Directional order: how field annealing writes an easy axis into an alloy

Heating a magnetic alloy in a field lets its atoms swap sites while the magnetisation points in a chosen direction. Cooling freezes the arrangement, and the alloy keeps an anisotropy. The problems below derive its size and its easy direction from pair energies, then apply the result to an amorphous ribbon.

Conventions

• Fe and Co atoms share a set of metal sites, N per unit volume. Each metal site has z nearest metal neighbours, and c is the Fe fraction of the metal atoms.
• The unit vector u points along a bond, b along the magnetisation during annealing, and a along the magnetisation afterwards. Subscripts 1, 2, 3 mark components along orthogonal axes, which are the cube axes in a cubic lattice.
• Tₐ is the annealing temperature, T the later temperature, and k the Boltzmann constant.
• A pair has the effective energy l_pair·w(m), with w(m) = (u·m)² − 1/3 for magnetisation along the unit vector m. The coefficients l_FeFe, l_CoCo and l_FeCo depend on temperature.
• Every site is balanced: the sum of w(m) over its z bonds is zero for any m. Cubic symmetry of the neighbour shell ensures this in cubic lattices. For the amorphous network it is a premise.
• Energies E are per unit volume. Terms independent of a are written "const".

Problem 1. One coefficient instead of three

Show that the directional energy depends on the pair coefficients through a single combination l.

Solution. Let pᵢ = 1 if site i holds Fe and pᵢ = 0 if it holds Co. The coefficient of the pair i–j is

l_CoCo(1 − pᵢ)(1 − pⱼ) + l_FeFe pᵢpⱼ + l_FeCo[pᵢ(1 − pⱼ) + pⱼ(1 − pᵢ)]
= l_CoCo + (l_FeCo − l_CoCo)(pᵢ + pⱼ) + l pᵢpⱼ,

with

l = (l_FeFe − l_FeCo) + (l_CoCo − l_FeCo).

Multiply by w and sum over all bonds. The constant term vanishes because the sites are balanced. In the second term, each pᵢ multiplies the sum of w over the bonds of site i, which is also zero. The product term remains.

Now write pᵢ = c + dᵢ, where dᵢ is the deviation from the mean occupation. Then pᵢpⱼ = c² + c(dᵢ + dⱼ) + dᵢdⱼ, and balance removes the first two terms again. The total directional energy is

H(m) = l Σ_bonds w(m) dᵢdⱼ.

If l = 0, swapping atoms leaves this energy unchanged and no directional order can form.

Problem 2. What the anneal does to the pairs

The alloy is held at Tₐ with uniform magnetisation along b until its atomic arrangement reaches equilibrium. Without the directional energy, each metal site would hold Fe independently with probability c. Find the probability of an Fe–Fe pair on a bond u, to first order in l(Tₐ)/(kTₐ).

Solution. Let ⟨…⟩₀ denote the average over the random alloy. Adding the Boltzmann factor exp(−H/kTₐ) and expanding both numerator and normalisation to first order gives, for any quantity X,

⟨X⟩ = ⟨X⟩₀ − [⟨XH⟩₀ − ⟨X⟩₀⟨H⟩₀]/(kTₐ).

In the random alloy ⟨dᵢ⟩₀ = 0, and

⟨dᵢ²⟩₀ = c(1 − c)² + (1 − c)c² = c(1 − c).

Take X = dᵢdⱼ. Its random average is zero. In ⟨XH⟩₀, a different bond shares at most one site with i–j, so at least one deviation appears alone and the average is zero. The bond itself contributes ⟨dᵢ²⟩₀⟨dⱼ²⟩₀ = c²(1 − c)². Therefore

⟨dᵢdⱼ⟩ = −c²(1 − c)² l(Tₐ) w(b)/(kTₐ).

Taking X = dᵢ gives zero, because dᵢ times any bond product leaves an unpaired deviation. The mean composition thus stays at c in this order, and

P_FeFe(u) = c² − c²(1 − c)² (l(Tₐ)/kTₐ)[(u·b)² − 1/3].

For l(Tₐ) > 0, Fe–Fe pairs become rarer on bonds along b and more frequent on bonds perpendicular to b. For l(Tₐ) < 0 the bias is reversed.

Problem 3. The frozen bias becomes an anisotropy

The alloy is cooled to T without further atomic swaps, and its magnetisation is turned to a. Find E(a) for a lattice in which each of the n = z/2 bond axes carries N bonds per unit volume.

Solution. Insert the frozen averages into H(a), now with the coefficient l(T):

E = −A Σ_axes [(u·a)² − 1/3][(u·b)² − 1/3],

A = N c²(1 − c)² l(T) l(Tₐ)/(kTₐ).

Balance means that Σ_axes (u·a)² = n/3, and likewise for b. Multiplying out the brackets gives

E = −A Σ_axes (u·a)²(u·b)² + const.

The coefficient l enters twice: once when the pairs are sorted, and once when the sorted pairs act on the magnetisation. If l has the same sign at both temperatures, A is positive whichever sign that is. If l changes sign between Tₐ and T, A is negative.

At fixed N, l(T), l(Tₐ) and Tₐ, the factor c²(1 − c)² is largest at c = 1/2 and vanishes for pure Co or pure Fe.

Problem 4. Three cubic lattices

Write the energy as

E = −F S − G P + const,

S = a₁²b₁² + a₂²b₂² + a₃²b₃²,
P = a₁a₂b₁b₂ + a₂a₃b₂b₃ + a₃a₁b₃b₁,

and find F and G for simple cubic (sc), body-centred cubic (bcc) and face-centred cubic (fcc) nearest-neighbour bonds.

Solution. Cubic symmetry leaves two independent sums over the bond axes:

s = Σ_axes u₁⁴ and t = Σ_axes u₁²u₂².

Sums with an odd power of any component vanish. Expanding the squares gives

Σ_axes (u·a)²(u·b)² = sS + t(a₁²b₂² + a₂²b₁² + the other unequal index pairs) + 4tP.

Since a and b are unit vectors, the bracket equals 1 − S. Hence

F = A(s − t), G = 4At.

The bond directions supply the sums:

• sc, 3 axes of type [100]: s = 1, t = 0, so F = A and G = 0.
• bcc, 4 axes of type [111]: s = t = 4/9, so F = 0 and G/2 = (8/9)A.
• fcc, 6 axes of type [110]: s = 1, t = 1/2, so F = A/2 = G/4.

Problem 5. Is the easy axis the annealing axis?

Take A > 0.
(a) Find the uniaxial constant Ku, defined by E = −Ku(a·b)² + const, for b along [100] and along [111].
(b) In an fcc crystal, b lies in the (001) plane at β = 15° from [100]. Find the easy axis.

Solution. (a) For b along [100], S = a₁² = (a·b)² and P = 0, so Ku = F.

For b along [111], S = 1/3 for every a. Also (a·b)² = [1 + 2(a₁a₂ + a₂a₃ + a₃a₁)]/3, so P = (a·b)²/2 − 1/6 and Ku = G/2. The results are:

Lattice: Ku for [100]; Ku for [111]
sc: A; 0
bcc: 0; (8/9)A
fcc: A/2; A

A zero means that annealing along that direction leaves no anisotropy. In sc, all bonds make equal angles with [111]. In bcc, all bonds make equal angles with [100]. The anneal then has no bond axis to favour.

(b) First let a lie in the same plane, at angle α from [100]. Double-angle formulas turn the energy, without its constant, into

E = −F/2 − ½[F cos 2α cos 2β + (G/2) sin 2α sin 2β].

The bracket is the scalar product of (cos 2α, sin 2α) with (F cos 2β, (G/2) sin 2β). It is largest when the two vectors are parallel, which requires

tan 2α = (G/2) tan 2β / F.

For fcc, F = G/4 gives tan 2α = 2 tan 2β, and the easy axis lies at α = 24.6°. If a tilts out of the plane, b₃ = 0 makes this E scale with the squared in-plane part of a. Its in-plane minimum is negative, so tilting raises the energy and the minimum stays in the plane.

The plot below shows the fcc easy-axis angle α against the annealing angle β for A > 0 and b in the (001) plane, with the line α = β for comparison. The two directions coincide when b lies along [100], [110] or [010]. Between these directions, the easy axis is turned from b towards [110].

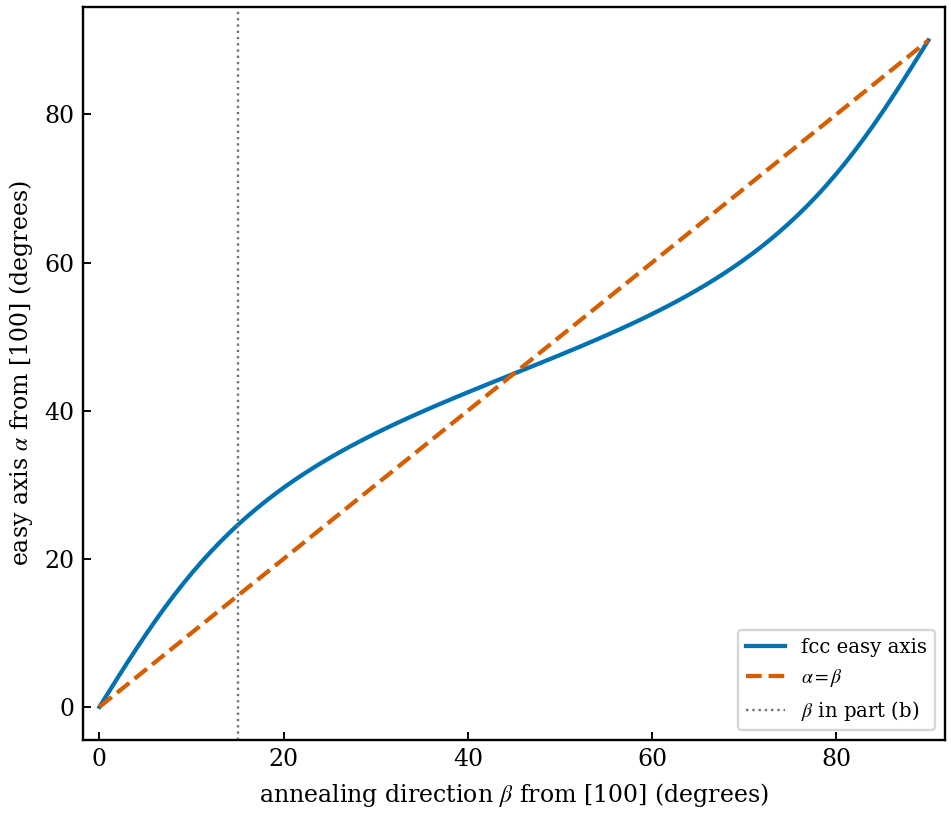

The annealing magnetisation sets the easy axis, but the two directions need not coincide in a crystal.

Problem 6. An isotropic network

The bond directions of an amorphous alloy are spread evenly over the sphere, and its sites are balanced.
(a) Find Ku.
(b) During a second type of anneal, b turns uniformly in the 1–2 plane, so fast that the pairs respond to the energy averaged over a turn. Find the resulting anisotropy.

Solution. (a) There are Nz/2 bonds per unit volume. Problem 3 applies with the sum over axes replaced by n = z/2 times the average over the sphere. The averages of u₁⁴ and u₁²u₂² are 1/5 and 1/15, so

s = n/5, t = n/15,
F = A(s − t) = 2At, G = 4At, F = G/2.

The identity S + 2P = (a·b)² then gives

E = −F(a·b)² + const.

With F = Ku, t = n/15 and n = z/2,

Ku = (zN/15) c²(1 − c)² l(T) l(Tₐ)/(kTₐ).

For l(T)l(Tₐ) > 0, the easy axis is b for every annealing direction. For l(T)l(Tₐ) < 0, b becomes the hard axis.

(b) The pair bias is linear in w(b), so the energy contains the average of (a·b)² over a turn. With b₁² and b₂² averaging to 1/2 and b₁b₂ to zero,

E = −(Ku/2)(a₁² + a₂²) + const = (Ku/2)a₃² + const.

All directions in the plane have the same energy. A rotating anneal therefore writes no easy axis within that plane.

Problem 7. A field-annealed Co-Fe-Si-B ribbon

An amorphous Co-Fe-Si-B ribbon has an Fe fraction c = 0.06 among its metal atoms. It is annealed at Tₐ = 600 K with its magnetisation along the ribbon width, then used at T = 300 K.

The model lets Fe and Co swap sites, while Si and B stay fixed and carry no directional pair energy. It uses the isotropic network of Problem 6 and these assumed parameters:

• metal-site density N = 7 × 10²⁸ m⁻³
• metal neighbours z = 10
• pair coefficients l(T) = 0.5 meV and l(Tₐ) = 0.3 meV
• saturation magnetisation Ms = 6 × 10⁵ A/m

(a) Find the pair bias and Ku.
(b) Find the magnetisation curve for an internal field H along the ribbon length. Directional order is the sole anisotropy, and the magnetisation rotates uniformly in the ribbon plane.
(c) Find the change in Ku if c is raised to 0.12 with all other parameters held.

Solution. (a) The expansion parameter is

l(Tₐ)/(kTₐ) = 0.00580.

From Problem 2, the Fe–Fe probability on a bond along b is lower than on a perpendicular bond by this fraction of the random value c²:

(1 − c)² l(Tₐ)/(kTₐ) = 0.513 percent.

The formula of Problem 6 gives

Ku = 69.0 J/m³.

In the cubic notation, F = Ku and G = 2Ku. The easy axis lies along the ribbon width.

(b) Let ψ be the angle between the magnetisation and the width direction. With μ₀ the magnetic constant,

E = Ku sin²ψ − μ₀MsH sin ψ + const.

Setting the derivative to zero for cos ψ ≠ 0 gives sin ψ = μ₀MsH/(2Ku). The magnetisation component along the length is

M = Ms sin ψ = Ms H/H_K, with H_K = 2Ku/(μ₀Ms),

for |H| ≤ H_K. The model ribbon has

H_K = 183 A/m,
M/H = μ₀Ms²/(2Ku) = 3280.

At H = 50 A/m, M/Ms = 0.273. The curve is a straight line up to H_K, and its slope is inversely proportional to Ku.

(c) The composition factor alone changes, so Ku is multiplied by

[c′(1 − c′)/(c(1 − c))]² = 3.51,

where c′ is the new Fe fraction. At fixed Ms, H_K rises by the same factor and the slope M/H falls by it. 